QUESTION

Why does a regular step train on strained Si bunch when neighbouring steps repel?

I have tensile Si on a vicinal relaxed SiGe buffer, with straight parallel steps at a mean spacing L. Suppose that two steps a distance x apart interact with the energy a₁ ln x + a₂/x² per unit length, where a₁ and a₂ are both positive. The second term pushes close neighbours apart, so I would expect it to hold an evenly spaced train in place if L is small enough. Yet I am told that the train is unstable at long wavelengths for every L, for wave numbers below q_c = a₁L/(πa₂) when q_c L ≪ 1. How does this follow, and what wavelength does it give for my film?

ANSWER

The instability comes from adding up all pairs of steps. The attraction decays so slowly that distant steps together outweigh the repulsion of near ones, provided that the disturbance is long enough. The derivation below gives the condition at every wavelength, and your q_c is its long-wave limit.

1. Premises

The steps are straight, parallel and alike, and they all descend towards +x. Step n sits at xₙ, with x₁ < x₂ < x₃ and so on. The train is infinite, and every pair of steps contributes the energy per unit length

U(x) = a₁ ln(x/x₀) + a₂/x², with a₁ > 0 and a₂ > 0. (1)

The length x₀ makes the logarithm's argument a pure number. It adds a constant to U and drops out of all forces. The force between two steps vanishes at x = √(2a₂/a₁). Closer pairs repel and more distant pairs attract.

2. Force on a displaced step

Let xₙ = nL + uₙ with small displacements uₙ. Step n has one k-th neighbour on each side, so the derivative of the total energy E per unit length is

∂E/∂xₙ = Σ [U′(xₙ − xₙ₋ₖ) − U′(xₙ₊ₖ − xₙ)], summed over k = 1, 2, 3, …

In the even train the two terms cancel for each k. The even train is therefore in equilibrium for any L, and the question is whether this equilibrium is stable. To first order in the displacements,

∂E/∂xₙ = Σ U″(kL) (2uₙ − uₙ₊ₖ − uₙ₋ₖ).

Take a wave uₙ = A cos(nθ + φ), where θ = qL is the phase advance from one step to the next. Waves with 0 < θ ≤ π cover all distinct cases apart from a rigid shift. Since uₙ₊ₖ + uₙ₋ₖ = 2uₙ cos kθ,

∂E/∂xₙ = Λ(θ) uₙ, with Λ(θ) = 2 Σ U″(kL) (1 − cos kθ). (2)

The energy change to second order is one half of the sum of uₙ ∂E/∂xₙ, which is (Λ/2) Σ uₙ². A wave with Λ < 0 lowers the energy, and a wave with Λ > 0 raises it.

3. The two lattice sums

From (1), U″(x) = −a₁/x² + 6a₂/x⁴. Equation (2) therefore needs

S₂(θ) = Σ (1 − cos kθ)/k² and S₄(θ) = Σ (1 − cos kθ)/k⁴.

Differentiating S₂ term by term gives Σ sin(kθ)/k. This is the Fourier series of a sawtooth, equal to (π − θ)/2 for 0 < θ < 2π. A Fourier series may be integrated term by term, and S₂(0) = 0, so

S₂ = πθ/2 − θ²/4.

For the other sum, S₄″ = Σ cos(kθ)/k² = π²/6 − S₂, because Σ 1/k² = π²/6. With S₄(0) = S₄′(0) = 0, two integrations give

S₄ = π²θ²/12 − πθ³/12 + θ⁴/48.

Both sums depend on θ through a single combination:

s = θ(2π − θ), S₂ = s/4, S₄ = s²/48.

4. The stability condition

Insert the sums into (2):

Λ = 2[−(a₁/L²)(s/4) + (6a₂/L⁴)(s²/48)]
  = s (a₂s − 2a₁L²)/(4L⁴). (3)

Define the pure number g = a₁L²/a₂. Since s > 0 for 0 < θ ≤ π, a wave lowers the energy when

θ(2π − θ) < 2g. (4)

The left side goes to zero with θ, while the right side is a fixed positive number. Sufficiently long waves therefore satisfy (4) for every positive a₁, a₂ and L. This is the general instability.

The derivative ds/dθ = 2(π − θ) is not negative in the range used, so s rises steadily from 0 to π². Two cases follow.

If 2g > π², every wave lowers the energy, including the pairing of adjacent steps at θ = π.

If 2g ≤ π², the unstable waves are those with θ < θ_c, where θ_c solves θ_c(2π − θ_c) = 2g:

θ_c = π − √(π² − 2g). (5)

The minus sign selects the root that lies between 0 and π.

5. The long-wave formula

Write the equation for θ_c as

θ_c [1 − θ_c/(2π)] = g/π. (6)

When θ_c ≪ 1 the bracket tends to 1 and θ_c tends to g/π. With θ_c = q_c L and g = a₁L²/a₂,

q_c = a₁L/(πa₂).

This is the formula in your question. Equation (6) also gives its error: the long-wave value lies below the root (5) by the fraction q_c L/(2π), with q_c taken from (5).

For small θ, s tends to 2πθ and (3) becomes

Λ = −πa₁θ/L² + π²a₂θ²/L⁴. (7)

The attraction enters linearly in θ and the repulsion quadratically, so the attraction wins as θ goes to zero.

6. Why near neighbours mislead

Suppose that each step interacted with its R nearest neighbours on either side and with no others. For kθ ≪ 1 one may replace 1 − cos kθ by k²θ²/2, and (2) becomes

Λ = (a₂θ²/L⁴) [−gR + 6(1 + 1/4 + … + 1/R²)].

With R = 1 the train resists long waves as long as g < 6. This is the stability you expected. As R grows, the attractive part grows in proportion to R, while the repulsive part stays below 6 × π²/6 = π². A range R ≥ π²/g is therefore enough to make the bracket negative. With unlimited range such an R is reached for any positive g.

7. From lower energy to a growing wave

A lower energy leads to bunching if the steps can exchange atoms. Consider an anneal without deposition or evaporation. Let h be the step height and Ω the volume per atom. Advancing step n by δ adds hδ/Ω atoms per unit length, so the step's chemical potential, measured from that in the even train, is

μₙ = (Ω/h) ∂E/∂xₙ = (Ω/h) Λuₙ.

Let atoms cross the terrace between steps n and n+1 at the rate Jₙ = P(μₙ − μₙ₊₁) per unit length, with P > 0. The differences in μ are already of first order, so P is taken at the terrace width L. Conservation of atoms gives

(h/Ω) duₙ/dt = Jₙ₋₁ − Jₙ = P(μₙ₋₁ − 2μₙ + μₙ₊₁).

For the wave this means duₙ/dt = ωuₙ, with

ω = −(2PΩ²/h²)(1 − cos θ) Λ(θ). (8)

The prefactor is positive, so the waves that grow are those with Λ < 0. Condition (4) is thus also the condition for growth.

In the long-wave limit, 1 − cos θ tends to θ²/2. With (7) and θ₀ = g/π, the rate ω is proportional to θ³(θ₀ − θ). Its derivative vanishes at θ = 3θ₀/4. The fastest wave is 4/3 times as long as the marginal one in this limit.

8. Where a₁ comes from in a strained film

Take the film and buffer as one isotropic, linearly elastic half-space with shear modulus G and Poisson ratio ν. The film carries a uniform in-plane misfit stress σ, positive in tension, before it relaxes at the steps. The surface slope h/L is small, and the energy is kept to leading order in it. The buried interface is taken as a smooth tilted plane.

Let w be the relaxation displacement along x. The part of the elastic energy linear in w is the integral of σ ∂w/∂x over the film. Integration by parts turns it into −∫ση′w dx at the surface, where η is the surface height, plus a term at the interface. The surface term is the work term of a load ση′. Each downward step gives η a jump −h, so it acts as a line force

p = −σh per unit length.

The smooth interface supplies a uniform load that balances these forces on average. By translation invariance it exerts no force that depends on a step's position.

A tangential line force p on a half-space in plane strain produces the purely radial Flamant stress −2p cos φ/(πr), where φ is measured from the force direction. Integrating the traction component along the force over the half-circle 0 < φ < π confirms the total p. On the surface ahead of the force, at distance x, the stress is −2p/(πx). Hooke's law in plane strain multiplies it by (1 − ν)/(2G), so

∂w/∂x = −(1 − ν)p/(πGx), and w = −[(1 − ν)p/(πG)] ln x + constant.

The elastic energy is a quadratic form minus the work of fixed loads. At its minimum it equals −½ times the sum of load times displacement. A pair of equal loads appears twice in that sum, so its interaction energy is −p times the displacement that one load causes at the other. Hence

a₁ = (1 − ν)σ²h²/(πG). (9)

The stress enters squared. In this model tension and compression of equal size give the same attraction, and the film thickness does not appear.

9. Numbers for tensile Si

Compiled values for silicon (Oses 2018) are C₁₁ = 165.64 GPa, C₁₂ = 63.94 GPa and C₄₄ = 79.51 GPa. The model assigns them to the buffer as well. Their Voigt averages define the isotropic solid:

G = (C₁₁ − C₁₂ + 3C₄₄)/5 = 68.0 GPa
κ = (C₁₁ + 2C₁₂)/3 = 97.8 GPa
ν = (3κ − 2G)/[2(3κ + G)] = 0.218

Here κ is the bulk modulus. Let the assumed tensile misfit strain be ε = 0.8 %. With a stress-free surface and equal strain in both in-plane directions,

σ = 2G(1 + ν)ε/(1 − ν) = 1.69 GPa.

Take an assumed step height h = 0.27 nm and an assumed repulsion a₂ = 0.1 eV nm. The spacing is assumed to be L = 4 nm. Then

|p| = σh = 0.458 N/m
a₁ = 4.78 meV/nm
g = a₁L²/a₂ = 0.765

The pair force vanishes at √(2a₂/a₁) = 6.47 nm. This exceeds L, so adjacent steps do repel. Also g < 6, so a model with nearest neighbours alone would call the train stable. By the estimate in section 6, a range of at least π²/g = 12.9 neighbours on each side suffices to reverse that verdict.

The curve for all pairs lies below zero at small θ and crosses it at θ_c = 0.254, while the curve for nearest neighbours alone stays above zero for every θ > 0 shown. Plotted is ΛL⁴/a₂ against the phase advance θ = qL, from (3) for all pairs and from the k = 1 term of (2) for nearest neighbours, both at g = 0.765.

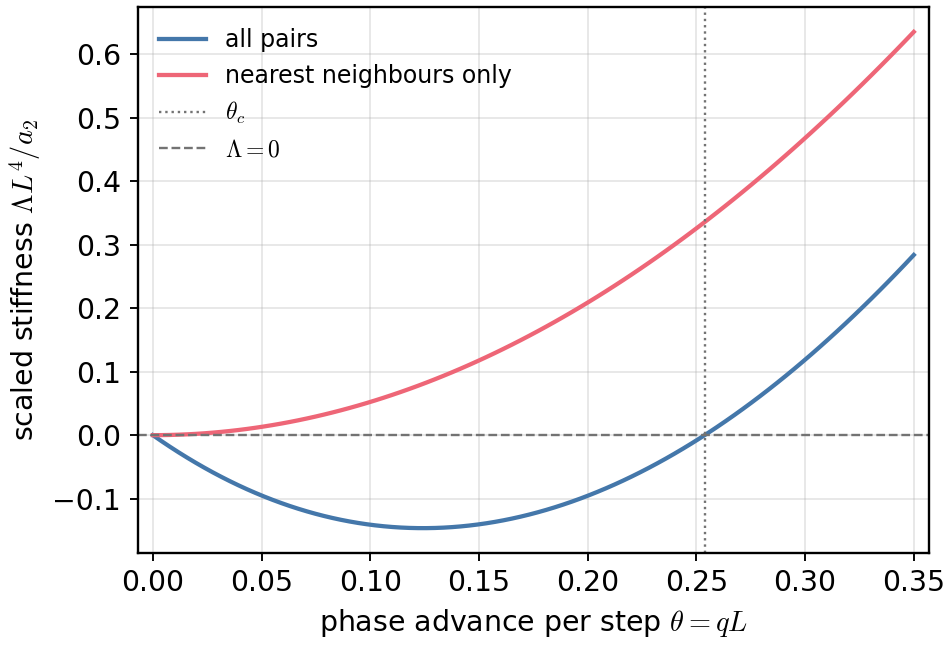

The long-wave formula gives

q_c L = g/π = 0.244, q_c = 0.0609 nm⁻¹, and a marginal wavelength 2π/q_c = 103 nm.

The full condition (5) gives

q_c L = 0.254, q_c = 0.0635 nm⁻¹, and a marginal wavelength of 99.0 nm.

By (6), the long-wave q_c is low by 4.04 %. For the anneal of section 7, maximising the full rate (8) gives a fastest-growing wavelength of 133 nm.

These lengths belong to the model with its assumed strain, step height, repulsion and spacing. In it, the even train is unstable to every disturbance longer than 99.0 nm, although each step is repelled by its two nearest neighbours.